## The unreweighted variance as a quartic in linear Jastrow parameters

### Definitions and statement

We use Hartree atomic units, with energies in hartree (Ha) and lengths in bohr. The vector $\mathbf R$ collects the $3N$ coordinates $x_\mu$ of $N$ electrons with fixed spin labels, and $\nabla$ is the gradient in these coordinates. The Hamiltonian is $H=-\tfrac12\nabla^2+V(\mathbf R)$, where the real potential $V$ is local: it acts by multiplication. The real trial function is

$$\Psi_{\mathbf a}=e^{J}D,\qquad J=\sum_{k=1}^{P}a_kf_k(\mathbf R). \tag{1}$$

Under exchange of like-spin electrons $D$ is antisymmetric and each $f_k$ is symmetric. Neither depends on the parameters $\mathbf a$. The local energy is $E_L=(H\Psi_{\mathbf a})/\Psi_{\mathbf a}$, and $\partial_k$ means $\partial/\partial a_k$.

Choose $M\ge2$ configurations $\mathbf R_m$ and hold them fixed as $\mathbf a$ varies. At each of them let $V$ be finite, $D$ nonzero, and $D$ and the $f_k$ twice continuously differentiable. With $X_m=X(\mathbf R_m)$ and the arithmetic mean $\bar X$, the sample covariance and the unreweighted variance are

$$\operatorname{cov}(X,Y)=\frac1{M-1}\sum_{m=1}^M(X_m-\bar X)(Y_m-\bar Y),\qquad S(\mathbf a)=\operatorname{cov}(E_L,E_L). \tag{2}$$

The Gauss–Newton Hessian $B$ is defined as the Hessian of the variance obtained when $E_L$ is replaced by its linearisation about the current $\mathbf a$.

Introduce the parameter-independent functions

$$c=\frac{HD}{D},\qquad g_k=-\tfrac12\nabla^2f_k-\nabla f_k\cdot\frac{\nabla D}{D},\qquad h_{kl}=\nabla f_k\cdot\nabla f_l. \tag{3}$$

We shall show that

$$E_L=c+\sum_kg_ka_k-\tfrac12\sum_{k,l}h_{kl}a_ka_l, \tag{4}$$

that $S$ is a polynomial of degree at most four with $O(P^4)$ coefficients, that its minima along a line lie at roots of a cubic, and that $B_{kl}=2\operatorname{cov}(\partial_kE_L,\partial_lE_L)$.

### First derivation: product rule and expansion in monomials

**Local energy.** Differentiating (1) twice gives

$$\nabla\Psi_{\mathbf a}=e^J(\nabla D+D\nabla J),$$

$$\nabla^2\Psi_{\mathbf a}=e^J\left(\nabla^2D+2\nabla J\cdot\nabla D+D\nabla^2J+D|\nabla J|^2\right).$$

The factor $e^J$ cancels on division by $\Psi_{\mathbf a}$, in the potential term as well as the kinetic term, so

$$E_L=\frac{HD}{D}-\tfrac12\nabla^2J-\nabla J\cdot\frac{\nabla D}{D}-\tfrac12|\nabla J|^2.$$

Inserting $J=\sum_ka_kf_k$ turns the two middle terms into $\sum_kg_ka_k$ and the last into $-\tfrac12\sum_{k,l}h_{kl}a_ka_l$. This is (4).

**Variance.** The covariance is symmetric and bilinear, and the $a_k$ are the same for every configuration. Substituting (4) into both arguments gives

$$\begin{aligned}S={}&\operatorname{cov}(c,c)+2\sum_k\operatorname{cov}(c,g_k)\,a_k\\&+\sum_{k,l}\left[\operatorname{cov}(g_k,g_l)-\operatorname{cov}(c,h_{kl})\right]a_ka_l\\&-\sum_{k,l,k'}\operatorname{cov}(g_k,h_{lk'})\,a_ka_la_{k'}\\&+\tfrac14\sum_{k,l,k',l'}\operatorname{cov}(h_{kl},h_{k'l'})\,a_ka_la_{k'}a_{l'}.\end{aligned} \tag{5}$$

There are $K=(P+1)(P+2)/2$ functions $c$, $g_k$ and $h_{kl}$ with $k\le l$. Because

$$(M-1)\operatorname{cov}(X,Y)=\sum_mX_mY_m-\frac1M\sum_mX_m\sum_nY_n,$$

one pass through the sample, accumulating $K$ sums and $K(K+1)/2$ sums of products, determines every coefficient. Given the values of the $K$ functions, the pass takes $O(MP^4)$ operations. Collecting equal monomials leaves $\binom{P+4}{4}$ coefficients, one for each monomial of degree at most four in $P$ variables. Each later evaluation of $S$ takes $O(P^4)$ operations, independently of $M$.

**Line minima.** On the line $\mathbf a+t\mathbf d$, equation (4) becomes $E_L=\varepsilon_0+\varepsilon_1t+\varepsilon_2t^2$, with

$$\varepsilon_0=E_L(\mathbf a),\qquad\varepsilon_1=\sum_kd_k\Big(g_k-\sum_lh_{kl}a_l\Big),\qquad\varepsilon_2=-\tfrac12\sum_{k,l}h_{kl}d_kd_l.$$

The variance on the line is therefore $S(t)=\sum_{\nu=0}^4s_\nu t^\nu$, where

$$\begin{aligned}s_0&=\operatorname{cov}(\varepsilon_0,\varepsilon_0),& s_1&=2\operatorname{cov}(\varepsilon_0,\varepsilon_1),\\ s_2&=\operatorname{cov}(\varepsilon_1,\varepsilon_1)+2\operatorname{cov}(\varepsilon_0,\varepsilon_2),& s_3&=2\operatorname{cov}(\varepsilon_1,\varepsilon_2),\\ s_4&=\operatorname{cov}(\varepsilon_2,\varepsilon_2).\end{aligned} \tag{6}$$

Each $\varepsilon$ is a linear combination of the $K$ functions, so the $s_\nu$ follow from the stored covariances. The stationary points on the line satisfy

$$4s_4t^3+3s_3t^2+2s_2t+s_1=0. \tag{7}$$

As a variance, $s_4$ is non-negative. If $s_4>0$, then $S$ grows without bound in both directions, and its global minimum on the line is found by comparing $S$ at the real roots of (7), of which there are at most three. If $s_4=0$, then $\varepsilon_2$ is constant over the sample, so $s_3=0$ and $s_2=\operatorname{cov}(\varepsilon_1,\varepsilon_1)$. In that case $S(t)$ is an upward parabola or a constant.

**Hessians.** For a step $\boldsymbol\delta$, the linearised local energy $E_L+\sum_k\delta_k\partial_kE_L$ has the variance

$$S+2\sum_k\delta_k\operatorname{cov}(E_L,\partial_kE_L)+\sum_{k,l}\delta_k\delta_l\operatorname{cov}(\partial_kE_L,\partial_lE_L).$$

Its Hessian with respect to $\boldsymbol\delta$ is

$$B_{kl}=2\operatorname{cov}(\partial_kE_L,\partial_lE_L),\qquad\partial_kE_L=g_k-\sum_lh_{kl}a_l. \tag{8}$$

This matrix is positive semidefinite, since $\mathbf d^{\mathsf T}B\,\mathbf d=2\operatorname{cov}(\varepsilon_1,\varepsilon_1)$. Differentiating $S$ itself twice and using $\partial_k\partial_lE_L=-h_{kl}$ gives the full Hessian,

$$\partial_k\partial_lS=B_{kl}-2\operatorname{cov}(E_L,h_{kl}). \tag{9}$$

By the Cauchy–Schwarz inequality the last term is at most $2\sqrt{S\operatorname{cov}(h_{kl},h_{kl})}$ in magnitude, so the two Hessians coincide wherever $S=0$.

### Second derivation: commutators and pair differences

**Local energy.** Fix a base point $\mathbf a$ and a direction $\mathbf d$, and let $F=\sum_kd_kf_k$ act by multiplication. Then $\Psi_{\mathbf a+t\mathbf d}=e^{tF}\Psi_{\mathbf a}$, and the local energy on the line is

$$E(t)=\frac{e^{-tF}He^{tF}\Psi_{\mathbf a}}{\Psi_{\mathbf a}}.$$

For an operator $A$ independent of $t$,

$$\frac{d}{dt}\left(e^{-tF}Ae^{tF}\right)=e^{-tF}[A,F]\,e^{tF},$$

so each derivative of $E(t)$ adds one commutator with $F$.

Write $H=\tfrac12\sum_\mu\hat p_\mu^2+V$ with $\hat p_\mu=-i\,\partial/\partial x_\mu$, and put $F_\mu=\partial F/\partial x_\mu$. The relations $[\hat p_\mu,F]=-iF_\mu$ and $[V,F]=0$ give

$$\begin{aligned}[H,F]&=-\frac i2\sum_\mu(\hat p_\mu F_\mu+F_\mu\hat p_\mu)=-\tfrac12\nabla^2F-\nabla F\cdot\nabla,\\ [[H,F],F]&=-i\sum_\mu F_\mu[\hat p_\mu,F]=-|\nabla F|^2,\\ [[[H,F],F],F]&=0.\end{aligned} \tag{10}$$

The last line follows because two multiplication operators commute. With primes for derivatives in $t$, we have $E''=-|\nabla F|^2$ and $E'''=0$ for all $t$. Taylor's theorem then gives

$$E(t)=E(0)+t\,\frac{[H,F]\Psi_{\mathbf a}}{\Psi_{\mathbf a}}-\frac{t^2}{2}|\nabla F|^2.$$

Taking the origin as base point, where the trial function is $D$, and setting $F=J$ and $t=1$ yields (4).

**Variance.** Multiplying out a double sum over configurations gives

$$\sum_{m,n}(X_m-X_n)(Y_m-Y_n)=2M\sum_mX_mY_m-2\sum_mX_m\sum_nY_n=2M(M-1)\operatorname{cov}(X,Y). \tag{11}$$

The variance is thus a sum of squared pair differences,

$$S(t)=\frac1{2M(M-1)}\sum_{m,n}\Delta_{mn}^2,\qquad\Delta_{mn}=E_m(t)-E_n(t).$$

Each difference obeys $\Delta'''=0$. By the Leibniz rule the first five derivatives of $\Delta^2$ are $2\Delta\Delta'$, $2\Delta'^2+2\Delta\Delta''$, $6\Delta'\Delta''$, $6\Delta''^2$ and zero. Summing over pairs with (11) gives

$$\begin{aligned}S'&=2\operatorname{cov}(E,E'),& S''&=2\operatorname{cov}(E',E')+2\operatorname{cov}(E,E''),\\ S'''&=6\operatorname{cov}(E',E''),& S^{(4)}&=6\operatorname{cov}(E'',E''),\qquad S^{(5)}=0.\end{aligned} \tag{12}$$

The fifth derivative vanishes at every base point and in every direction, so the Taylor series of $S(\mathbf a)$ about the origin ends at fourth order. On the ray from the origin to $\mathbf a$, the values at $t=0$ are

$$E=c,\qquad E'=\sum_kg_ka_k,\qquad E''=-\sum_{k,l}h_{kl}a_ka_l.$$

Inserting them in (12) and dividing the derivative of order $\nu$ by $\nu!$ gives (5) term by term. The coefficients are fixed by derivatives at the origin and hence are computed once. A symmetric derivative tensor of order $\nu$ has $\binom{P+\nu-1}{\nu}$ components, and the sum over $\nu=0,\dots,4$ is $\binom{P+4}{4}$.

**Line minima and Hessians.** At a general base point, $E'(0)=\varepsilon_1$ and $E''=2\varepsilon_2$, so $s_\nu=S^{(\nu)}(0)/\nu!$ reproduces (6). The terminating Taylor series of $S'(t)$ is the cubic in (7).

Linearising $E_L$ in the parameters linearises each $\Delta_{mn}$. The Hessian of the resulting sum of squares is

$$B_{kl}=\frac1{M(M-1)}\sum_{m,n}\partial_k\Delta_{mn}\,\partial_l\Delta_{mn}=2\operatorname{cov}(\partial_kE_L,\partial_lE_L),$$

which is (8). Since the expression for $S''$ in (12) holds for every $\mathbf d$, comparing the coefficients of $d_kd_l$ gives (9).

### What each route assumes

**Both routes** assume that $J$ is linear in the parameters, that $D$ is fixed, and that the configurations and their equal weights do not change with $\mathbf a$. Neither uses the distribution from which the configurations came. Reweighting by $|\Psi_{\mathbf a}/D|^2=e^{2J}$ would make the covariances in (5) depend on $\mathbf a$ and would add derivatives of the weights to (12).

**The first route** uses the explicit Laplacian form of the kinetic energy and the locality of $V$ to cancel $e^J$ at each configuration. It obtains the degree of $S$ from the explicit form (4) and the bilinearity of the covariance.

**The second route** obtains the degree from a single property of $H$, the vanishing of the third commutator in (10). The first two commutators serve to identify the coefficients. Commutation with a function lowers the order of a differential operator by at least one, so the degree of $S$ stays at most four for any parameter-independent linear differential operator of second order. This includes the kinetic operator $-\tfrac12\nabla\cdot w(\mathbf R)\nabla$ with a smooth position-dependent inverse mass $w$, for which $c$, $g_k$ and $h_{kl}$ change accordingly.

For a nonlocal potential with kernel $W(\mathbf R,\mathbf R')$, the $\nu$-fold commutator has the kernel

$$W(\mathbf R,\mathbf R')\,[F(\mathbf R')-F(\mathbf R)]^\nu.$$

This is nonzero at every order wherever $W$ connects configurations with different $F$, so such a potential violates the premise of the second route as well as that of the first.

### Example: a three-electron ion

Take the lithium-like ion B²⁺ of a boron plasma, with all three electrons and a fixed point nucleus of charge $Z$ = 5, so that $V=-Z\sum_i1/r_i+\sum_{i<j}1/r_{ij}$. Electrons 1 and 2 have spin up and electron 3 has spin down. Assume hydrogenic orbitals of charge $Z$ in the configuration $1s^22s$:

$$D=e^{-Z(r_1+r_2+r_3)}[\chi(r_2)-\chi(r_1)],\qquad\chi(r)=\left(1-\tfrac12Zr\right)e^{Zr/2}.$$

In this example primes denote radial derivatives. Since $\chi'=-\tfrac14Z^2re^{Zr/2}$ is negative for $r>0$, the node of $D$ is the surface $r_1=r_2$. The orbital energies $-Z^2/2$ and $-Z^2/8$ give

$$c=-\tfrac98Z^2+\sum_{i<j}\frac1{r_{ij}}.$$

Use $P$ = 8 electron–nucleus functions,

$$f_k=\sum_{i=1}^3u_k(r_i),\qquad u_k(r)=\cos\left(2k\arctan\frac rb\right),$$

with an assumed length $b$ = 0.8 bohr. Because $u_k'(0)=0$, they leave the electron–nucleus cusp of $D$ unchanged. Equation (3) becomes

$$g_k=-\sum_i\left[\tfrac12u_k''(r_i)+\left(\frac1{r_i}+\frac{\partial\ln|D|}{\partial r_i}\right)u_k'(r_i)\right],\qquad h_{kl}=\sum_iu_k'(r_i)\,u_l'(r_i).$$

There are $K$ = 45 functions and 1035 sums of products, which combine into 495 polynomial coefficients.

Assume a model sample of $M$ = 40 configurations, constructed as follows. For $m=1,\dots,M$, let $\xi_1,\dots,\xi_6$ be the fractional parts of $m\sqrt2$, $m\sqrt3$, $m\sqrt5$, $m\sqrt7$, $m\sqrt{11}$ and $m\sqrt{13}$. With $y(\xi)=[\xi/(1-\xi)]^{1/3}$, set

$$r_1=\ell_1y(\xi_1),\qquad r_2=r_1+\ell_2y(\xi_2),\qquad r_3=\ell_1y(\xi_3),$$

where the assumed lengths are $\ell_1$ = 0.3 bohr and $\ell_2$ = 0.9 bohr. Electron 1 lies on the polar axis, electron 2 has polar cosine $2\xi_4-1$ and azimuth zero, and electron 3 has polar cosine $2\xi_5-1$ and azimuth $2\pi\xi_6$. Since $r_2>r_1$, no configuration lies on the node. The numbers below belong to this model sample and trial function.

At $\mathbf a=0$ the matrix $B_{kl}=2\operatorname{cov}(g_k,g_l)$ is positive definite, with smallest eigenvalue 0.312 Ha². The step that minimises the linearised variance solves $\sum_lB_{kl}d_l=-2\operatorname{cov}(c,g_k)$. Along this direction, (6) gives the following coefficients in Ha².

| $s_0$ | $s_1$ | $s_2$ | $s_3$ | $s_4$ |
|---|---|---|---|---|
| 7.54 | −9.07 | 4.78 | −0.300 | 0.0146 |

The Gauss–Newton curvature along the line is $\mathbf d^{\mathsf T}B\,\mathbf d=-s_1$, or 9.07 Ha². The full curvature at $t=0$ is $2s_2$, or 9.56 Ha², and by (9) it equals the Gauss–Newton value plus $4\operatorname{cov}(\varepsilon_0,\varepsilon_2)$. The linearised variance has its minimum at $t=1$, with the value 3.001 Ha², while the quartic takes the value 2.964 Ha² there.

Linearising the local energy replaces the quartic $S(t)$ by the parabola $s_0+s_1t-\tfrac12s_1t^2$, and the figure compares the two along the fixed direction $\mathbf d$, using the coefficients above for the $M$ = 40 configurations. They share their value and slope at $t=0$ and stay close as far as their minima, that of the quartic lying slightly beyond $t=1$. For longer steps in the range shown, the negative cubic term pulls the quartic increasingly below the parabola.

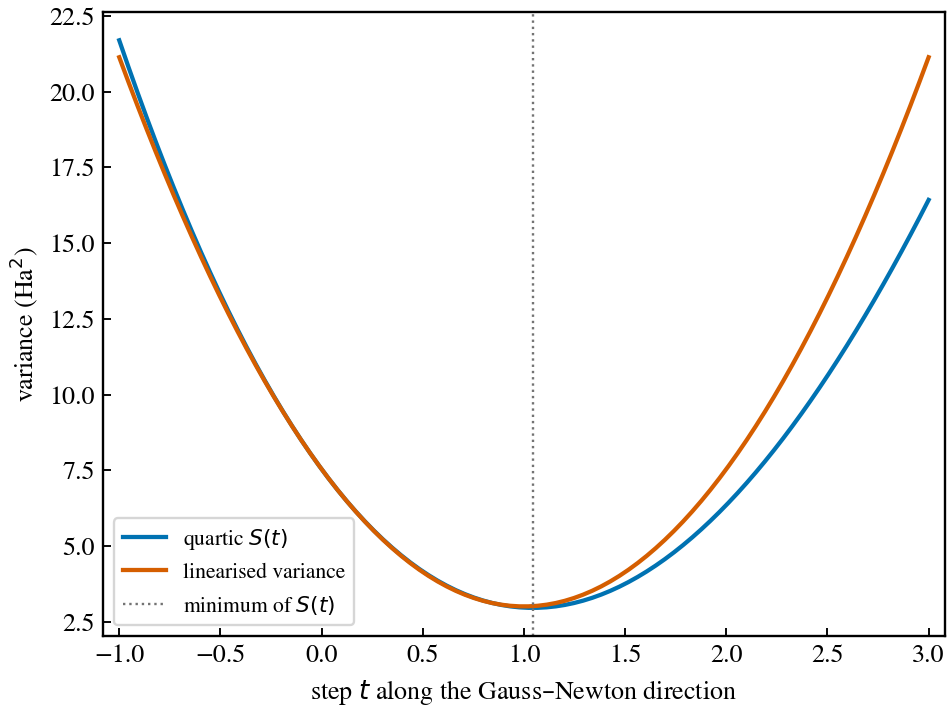

The cubic (7) has a root at $t_*$ = 1.044. Dividing out the double zero of $S(t)-S(t_*)$ gives

$$S(t)-S(t_*)=(t-t_*)^2\left[s_4t^2+(s_3+2s_4t_*)\,t+s_2+2s_3t_*+3s_4t_*^2\right].$$

The bracket has a positive leading coefficient and the negative discriminant −0.173 Ha⁴, so $t_*$ is the global minimum on the line. The parameters $a_k=t_*d_k$ at this point are:

| $a_1$ | $a_2$ | $a_3$ | $a_4$ | $a_5$ | $a_6$ | $a_7$ | $a_8$ |
|---|---|---|---|---|---|---|---|
| −1.04 | 0.453 | −0.239 | 0.147 | −0.0963 | 0.0608 | −0.0350 | 0.0137 |

The line minimisation lowers the variance from 7.536 Ha² to 2.956 Ha². Applying $H$ directly to $\Psi_{\mathbf a}$ with these parameters at every configuration and evaluating (2) gives the same value, 2.956 Ha².